# The doubling of the Langevin capture rate belongs to zero energy

## Comments on the premises

**At the potential.** SI units are used. An electron at distance $r$ from a neutral target produces there a field of magnitude $\mathcal E=e/(4\pi\varepsilon_0r^2)$. If the target has the polarizability volume $\alpha_v$, the induced dipole has the energy $-\tfrac12(4\pi\varepsilon_0\alpha_v)\mathcal E^2$, so that

$$V(r)=-\frac{C_4}{r^4},\qquad C_4=\frac{\alpha_ve^2}{8\pi\varepsilon_0}.\tag{1}$$

Four premises hold throughout. The motion is non-relativistic. The target is a fixed, isotropic point, so the reduced mass $\mu$ is the electron mass. Equation (1) applies at every $r>0$. Absorption is complete, which means that no wave comes back from $r=0$. The electron has the energy $E=\hbar^2k^2/2\mu$ and the speed $v=\hbar k/\mu$, and the capture rate coefficient is $K=v\sigma$, with $\sigma$ the capture cross section.

**At the example.** The quantity wanted is an upper limit for the attachment of electrons of 3 eV to CCl₄. The molecule is replaced by a model target with an assumed polarizability volume of 10 Å³. Every number below belongs to this model and is not a property of CCl₄.

A captured electron is taken to end up attached with a probability $\eta\le1$, and an electron that is released again is taken not to interfere with the incident wave. The attachment coefficient is then $\eta K$, and $K$ is its upper limit. The first attempt to find $K$, in lines W1 to W5 below, is wrong.

**At the scales.** The potential defines one length, one energy and one dimensionless wave number:

$$R=\frac{\sqrt{2\mu C_4}}{\hbar},\qquad E^*=\frac{\hbar^2}{2\mu R^2},\qquad \kappa=kR=\sqrt{\frac{E}{E^*}}.\tag{2}$$

For the model, $R$ is 0.435 nm and $E^*$ is 0.202 eV, so the example has $\kappa$ equal to 3.86. With the radial wave function written as $u(r)/r$, the partial wave of angular momentum quantum number $l$ obeys

$$\frac{d^2u}{dr^2}+\left[k^2-\frac{l(l+1)}{r^2}+\frac{R^2}{r^4}\right]u=0.\tag{3}$$

When $r$ is measured in units of $R$, this equation contains no parameters besides $l$ and $\kappa$. "Low energy" therefore means $\kappa\ll1$.

**At the classical coefficient.** A classical electron with impact parameter $b$ moves in the effective potential $Eb^2/r^2-C_4/r^4$. Its maximum lies at $r^2=2C_4/(Eb^2)$ and has the height $E^2b^4/(4C_4)$. The electron reaches the origin if $E$ exceeds this height, that is, if $b$ is less than $b_c$, where $b_c^2=2\sqrt{C_4/E}=2R/k$. The Langevin coefficient is $v\pi b_c^2$:

$$K_L=2\pi\sqrt{\frac{2C_4}{\mu}}=\frac{2\pi\hbar R}{\mu}.\tag{4}$$

It is independent of energy. The $\hbar$ in the second form cancels against the one in $R$. For the model, $K_L$ is 3.16 × 10⁻⁷ cm³/s.

**At the sum over partial waves.** At large $r$ write $u\propto e^{-ikr}-(-1)^lS_le^{ikr}$. The fraction of the incoming flux that is absorbed is $P_l=1-|S_l|^2$, and it lies between 0 and 1 because the target emits nothing. The partial-wave formula for absorption by a central potential is

$$\sigma=\frac{\pi}{k^2}\,\Lambda,\qquad \Lambda=\sum_{l=0}^{\infty}(2l+1)P_l.\tag{5}$$

Multiplying by $v$ and dividing by (4) gives

$$\frac{K}{K_L}=\frac{\Lambda}{2\kappa}.\tag{6}$$

## A wrong attempt

**The following five lines lead to a wrong answer.**

**W1.** For $l=0$ and $k=0$, equation (3) has the solutions $re^{\pm iR/r}$. With the time factor $e^{-iEt/\hbar}$, the outward flux is proportional to $\mathrm{Im}(u^*\,du/dr)$, which equals $\mp R$ for these two. Complete absorption selects the inward one, $u=re^{iR/r}$. For $r\gg R$ it becomes $u\simeq r+iR$.

**W2.** For $kr\ll1$ the outer wave $e^{-ikr}-S_0e^{ikr}$ becomes $(1-S_0)-ikr(1+S_0)$. The ratio of the constant term to the coefficient of $r$ must be the same in both forms, so $(1-S_0)/(1+S_0)=\kappa$. Hence $S_0=(1-\kappa)/(1+\kappa)$ and $P_0=4\kappa/(1+\kappa)^2$, whose leading term is $4\kappa$.

**W3.** Putting $\Lambda=4\kappa$ into (6) gives $K=2K_L$.

**W4.** The energy has dropped out, as it did in (4). Quantum mechanics thus multiplies the Langevin coefficient by two at any energy, whichever partial waves carry the capture.

**W5.** The upper limit for attachment at 3 eV is then $2K_L$, or 6.32 × 10⁻⁷ cm³/s, and the cross section is 0.616 nm². **This answer is wrong.**

## The symptom

**At W5: a probability above one.** By (6), the answer requires $\Lambda=4\kappa$, which is 15.4 in the example. The attempt has calculated no wave other than the s wave, so it assigns this value to the probability $P_0$. In terms of areas, the claimed 0.616 nm² stands against the 0.0399 nm² that a fully absorbed s wave gives, namely $\pi/k^2$.

In general, $P_0\le1$ bounds the s-wave part $K_0$ of the coefficient:

$$\frac{K_0}{K_L}\le\frac{1}{2\kappa}.\tag{7}$$

The right side falls below 2 at $\kappa=1/4$. The s wave therefore cannot supply $2K_L$ at any energy above $E^*/16$, which is 12.6 meV for the model.

**At the appeal to other waves.** The effective potential in (3) is $E^*[\,l(l+1)R^2/r^2-R^4/r^4\,]$. For $l\ge1$ it has a maximum at $r^2=2R^2/[l(l+1)]$, of height

$$U_l=\tfrac14\,l^2(l+1)^2E^*.\tag{8}$$

The p, d and f barriers are $E^*$, $9E^*$ and $36E^*$, or 0.202, 1.81 and 7.26 eV. The electron of the example passes above the p and d barriers and lies below the f barrier. Full absorption of the s, p and d waves gives $\Lambda=1+3+5=9$. The remaining 6.43 would have to come from waves that tunnel, and it is as much as an f wave would give if absorbed with probability 0.92. The mended calculation gives 0.027 for that probability.

**At the classical limit.** The expression $2K_L$ contains no $\hbar$. If it held at every energy, it would survive the limit $\hbar\to0$ at fixed $E$, $\mu$ and $C_4$, in which the correspondence principle requires $K_L$. From (2),

$$\kappa=\frac{2\mu\sqrt{EC_4}}{\hbar^2}.$$

The limit $E\to0$ sends $\kappa$ to zero, while the limit $\hbar\to0$ sends it to infinity. The attempt has carried a value from one end of the $\kappa$ axis to the other.

## The faulty line

**At W4.** This is the faulty line. Lines W1 to W3 are correct as statements about the limit $\kappa\to0$, and W4 discards that condition, which has entered three times.

First, W1 needs $r\gg R$ and W2 needs $r\ll1/k$. A region that satisfies both requires $kR\ll1$. In the example $1/k$ is 0.113 nm, which is smaller than $R$, so there is no such region. Second, W2 keeps the leading term in $\kappa$. Third, W3 omits every term of (5) with $l\ge1$.

**At "the energy has dropped out".** By (6), a coefficient is independent of energy wherever $\Lambda$ is proportional to $\kappa$. In W3 this happens because the absorption probability of a single wave grows as $4\kappa$. In (4) it happens because the range of captured angular momenta grows, with $\Lambda=k^2b_c^2=2\kappa$. These are two different proportionalities, and the factor two is the ratio of their slopes. Finding $K$ between the two regimes requires each $P_l$ at the actual value of $\kappa$.

## The mended derivation

**At the change of variable.** Put $r=(R/\sqrt\kappa)\,e^x$ and $u=\sqrt r\,w(x)$. Then $kr=\sqrt\kappa\,e^x$ and $R/r=\sqrt\kappa\,e^{-x}$, and (3) becomes the modified Mathieu equation

$$w''+\left[2\kappa\cosh2x-\left(l+\tfrac12\right)^2\right]w=0.\tag{9}$$

The flux keeps its form, since $\mathrm{Im}(u^*\,du/dr)=\mathrm{Im}(w^*w')$. The origin has moved to $x=-\infty$ and large distances to $x=+\infty$. Capture is now transmission from right to left through a one-dimensional barrier that is symmetric about $x=0$, and $P_l$ is the transmission probability.

**At the use of the symmetry.** Let $f(x)$ be the solution of (9) that is purely outgoing at $x\to+\infty$, normalized to $\mathrm{Im}(f^*f')=1$. The coefficients of (9) are real, so $f^*$ is a solution, and it carries unit flux inward. They are also even in $x$, so $f(-x)$ is a solution. This one carries unit flux into the origin with nothing coming back, and it is therefore the absorbing solution. Expand it as

$$f(-x)=Af^*(x)+Bf(x).$$

The incident flux is $|A|^2$, so $P_l=1/|A|^2$.

To find $A$, take the Wronskian $W[F,G]=FG'-F'G$ of both sides with $f$. On the right, $W[f^*,f]=2i$ and $W[f,f]=0$. On the left, evaluation at $x=0$ gives $2f(0)f'(0)$. Hence $|A|=|f(0)f'(0)|$. Define the logarithmic derivative $y=f'(0)/f(0)$. Then $|A|=|f(0)|^2|y|$, the normalization reads $|f(0)|^2\,\mathrm{Im}\,y=1$, and

$$P_l=\frac{(\mathrm{Im}\,y)^2}{|y|^2}.\tag{10}$$

This holds for every $l$ and $\kappa$. It cannot exceed one, so the first symptom is gone.

**At the limit of vanishing energy.** Write $2\kappa\cosh2x=\kappa e^{2x}+\kappa e^{-2x}$. Equation (10) needs $f$ on the half-line $x\ge0$. There the second term is at most $\kappa$ and has the integral $\kappa/2$, so its relative effect on $f(0)$ and $f'(0)$ vanishes as $\kappa\to0$. Without it, (9) describes a free particle, and

$$f=\sqrt z\,h_l^{(1)}(z),\qquad z=\sqrt\kappa\,e^x,$$

where $h_l^{(1)}$ is the outgoing spherical Hankel function. This $f$ has unit flux.

For small $z$, $|h_l^{(1)}(z)|\simeq(2l-1)!!/z^{l+1}$, with the convention $(-1)!!=1$. At $x=0$, where $z=\sqrt\kappa$, it follows that

$$\mathrm{Re}\,y\simeq-\left(l+\tfrac12\right),\qquad \mathrm{Im}\,y=\frac{1}{|f(0)|^2}\simeq\frac{\kappa^{\,l+1/2}}{[(2l-1)!!]^2}.$$

The imaginary part vanishes with $\kappa$, so $|y|^2$ tends to $(l+\tfrac12)^2$, and (10) gives

$$P_l\simeq\frac{4\kappa^{2l+1}}{[(2l+1)!!\,(2l-1)!!]^2}\qquad(\kappa\to0).\tag{11}$$

Thus $P_0\simeq4\kappa$, in agreement with W2, and $P_1\simeq\tfrac49\kappa^3$. In (6) the s wave contributes 2, the p wave $\tfrac23\kappa^2$, and wave $l$ a term of order $\kappa^{2l}$. All terms but the first vanish at threshold, which leaves

$$\lim_{E\to0}K=2K_L=\frac{4\pi\hbar R}{\mu}.\tag{12}$$

This is the correct statement of the doubling. It is a limit, it comes from the s wave, and the factor is independent of $\mu$ and $C_4$.

**At the limit of many waves.** Assign to wave $l$ the angular momentum $\hbar(l+\tfrac12)$, and so the impact parameter $(l+\tfrac12)/k$. The classical condition $b<b_c$ becomes $(l+\tfrac12)^2<2\kappa$, which is also the condition that the bracket in (9) is positive for all $x$.

If passage is decided by this classical rule, the waves $l=0,\dots,n-1$ have $P_l=1$ and the rest have $P_l=0$. The integer $n$ differs from $\sqrt{2\kappa}$ by at most $\tfrac12$. The sum of the first $n$ odd numbers is $n^2$, so

$$\frac{K}{K_L}=\frac{n^2}{2\kappa}\to1\qquad(\kappa\to\infty).$$

Counting many waves returns the Langevin value, with no factor two. In the example $n=3$, and the rule gives 1.17 for $K/K_L$. Equation (10) replaces this count by probabilities that include reflection above the barriers and tunnelling below them.

**At finite energy.** To evaluate $y$, separate the outgoing oscillation from $f$:

$$f\propto e^{-x/2}\exp\!\left(i\sqrt\kappa\,e^x\right)g(s),\qquad s=e^{-x}.$$

The half-line $x\ge0$ becomes the interval $0<s\le1$, and (9) becomes

$$\frac{d}{ds}\left(s^2\frac{dg}{ds}\right)-2i\sqrt\kappa\,\frac{dg}{ds}+\left[\kappa s^2-l(l+1)\right]g=0.\tag{13}$$

The outgoing wave is the solution that is smooth at $s=0$, because an incoming part would add the oscillating factor $\exp(-2i\sqrt\kappa/s)$ to $g$. The scale of $f$ cancels in $y$, so one may set $g(1)=1$. Then

$$y=-\tfrac12+i\sqrt\kappa-\left.\frac{dg}{ds}\right|_{s=1}.\tag{14}$$

For the numbers below, $g$ is taken as a polynomial of degree $N=10$. Equation (13) is imposed at the $N$ points $s_m=t_m^2(3-2t_m)$, where $t_m=(m+\tfrac12)/N$ and $m=0,\dots,N-1$. Together with $g(1)=1$, these linear equations fix the $N+1$ coefficients. Equations (14), (10) and (6) then give $y$, $P_l$ and $K$ in turn.

**At the checks on this solution.** Equality of the flux at $x=0$ and at $x\to\infty$ requires $\mathrm{Im}\,y=\sqrt\kappa\,|g(0)|^2$, a relation that was not imposed. For the d wave of the example it is met to better than one part in a thousand. Raising $N$ to 12 changes the probability of that wave by less than one part in a thousand.

The sum (5) is cut after $l=4$. In the example the $l=4$ term adds 1.1 × 10⁻⁴ to $K/K_L$, and the first omitted term would add 1.9 × 10⁻⁷.

## The size of the error

**At the table.** The entries are those of the model target. The last column is the factor by which line W4 overstates the capture coefficient.

| $E$ | $\kappa$ | $P_0$ | $P_1$ | $P_2$ | $P_3$ | $K/K_L$ | $2K_L/K$ |
|---|---|---|---|---|---|---|---|
| 0.1 meV | 0.0223 | 0.085 | 0 | 0 | 0 | 1.91 | 1.05 |
| 25 meV | 0.352 | 0.708 | 0.020 | 0 | 0 | 1.09 | 1.83 |
| 1 eV | 2.23 | 0.990 | 0.904 | 0.123 | 0 | 0.97 | 2.06 |
| 3 eV | 3.86 | 0.998 | 0.989 | 0.747 | 0.027 | 1.02 | 1.96 |

In the first row $\kappa\ll1$, and $K$ is within a tenth of $2K_L$. In the last two rows several waves contribute, and $K$ is within a tenth of $K_L$.

The ratio $K/K_L$ approaches 2 only at the lowest energies and has lost most of the excess over 1 by $E^*/16$; at higher energies the p, d and f waves enter in turn and keep it near 1 while the s-wave part falls away. The curves show (6) and its terms $(2l+1)P_l/2\kappa$ for $l=0$ to 3 against energy, with $P_l$ from (10), for the model target with $\alpha_v$ equal to 10 Å³. The vertical lines mark $E^*/16$ and the 3 eV of the example.

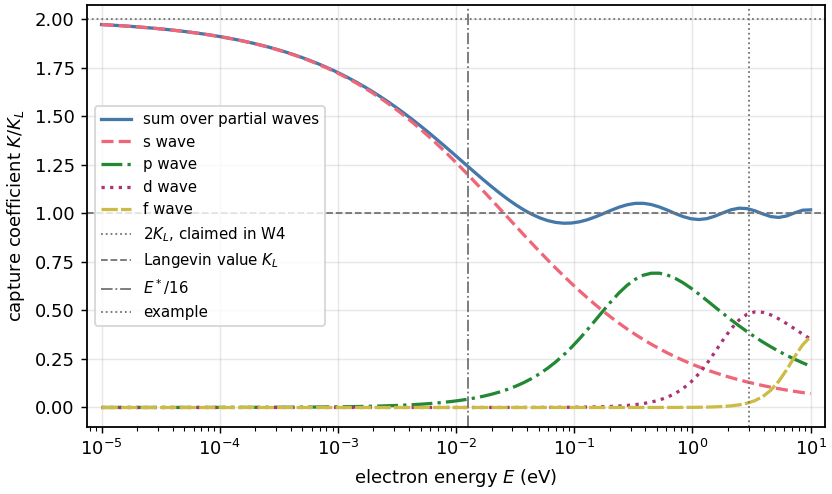

**At the corrected answer.** At 3 eV the sum $\Lambda$ is 7.89, where the attempt required 15.4. The s, p, d and f waves contribute 0.129, 0.384, 0.484 and 0.024 to $K/K_L$. The s wave, from which the factor two was taken, carries 13 percent of the capture.

The model's upper limit for attachment is 3.23 × 10⁻⁷ cm³/s, with a cross section of 0.315 nm². The wrong value, 6.32 × 10⁻⁷ cm³/s, is too large by a factor of 1.96, or by 96 percent. The undoubled Langevin value differs from the correct one by 2.2 percent.

**At the second row.** Dominance of the s wave does not suffice for the doubling. At 25 meV the s wave carries 92 percent of the capture, yet $K/K_L$ is 1.09. This energy lies below the p barrier but above $E^*/16$, so (7) already excludes $K_0=2K_L$. The doubling needs $P_0$ to be still on its initial slope $4\kappa$.

**At a Maxwellian distribution.** For electrons at temperature $T$, the variable $\xi=E/k_BT$ has the normalized distribution $(2/\sqrt\pi)\sqrt\xi\,e^{-\xi}$. Since $\kappa=\sqrt{\xi k_BT/E^*}$, the average of (7) is

$$\frac{\langle K_0\rangle}{K_L}\le\sqrt{\frac{E^*}{\pi k_BT}}.$$

Take $k_BT$ equal to 2 eV, for which the mean energy $\tfrac32k_BT$ is that of the example. The bound is then 0.179, far below 2. The fraction of electrons with energy less than $E^*/16$ is $\mathrm{erf}\sqrt{\xi_0}-2\sqrt{\xi_0/\pi}\,e^{-\xi_0}$, with $\xi_0=E^*/(16k_BT)$, and it equals 3.7 × 10⁻⁴. For all the other electrons of this distribution, (7) excludes a doubled s-wave coefficient.

**At the words "upper limit".** That the attachment coefficient is $\eta K$, and so at most $K$, rests on the premise that released electrons do not interfere with the incident wave. To see that the premise is needed, let the origin return a coherent wave of amplitude $\rho$, with $|\rho|<1$. The solution in W1 becomes $u=r(e^{iR/r}+\rho e^{-iR/r})$, which tends to $(1+\rho)r+iR(1-\rho)$ for $r\gg R$. The matching in W2 gives $(1-S_0)/(1+S_0)=\kappa\chi$, with $\chi=(1-\rho)/(1+\rho)$. Then $P_0\simeq4\kappa\,\mathrm{Re}\,\chi$, and the coefficient for absorption tends to

$$2K_L\,\frac{1-|\rho|^2}{|1+\rho|^2}\qquad(E\to0).$$

For $\rho=-\tfrac12$ this is $6K_L$, and for complete absorption, $\rho=0$, it is the $2K_L$ of (12). Under the premise of no interference, the model's upper limit for attachment is thus 6.32 × 10⁻⁷ cm³/s at vanishing energy and 3.23 × 10⁻⁷ cm³/s at 3 eV.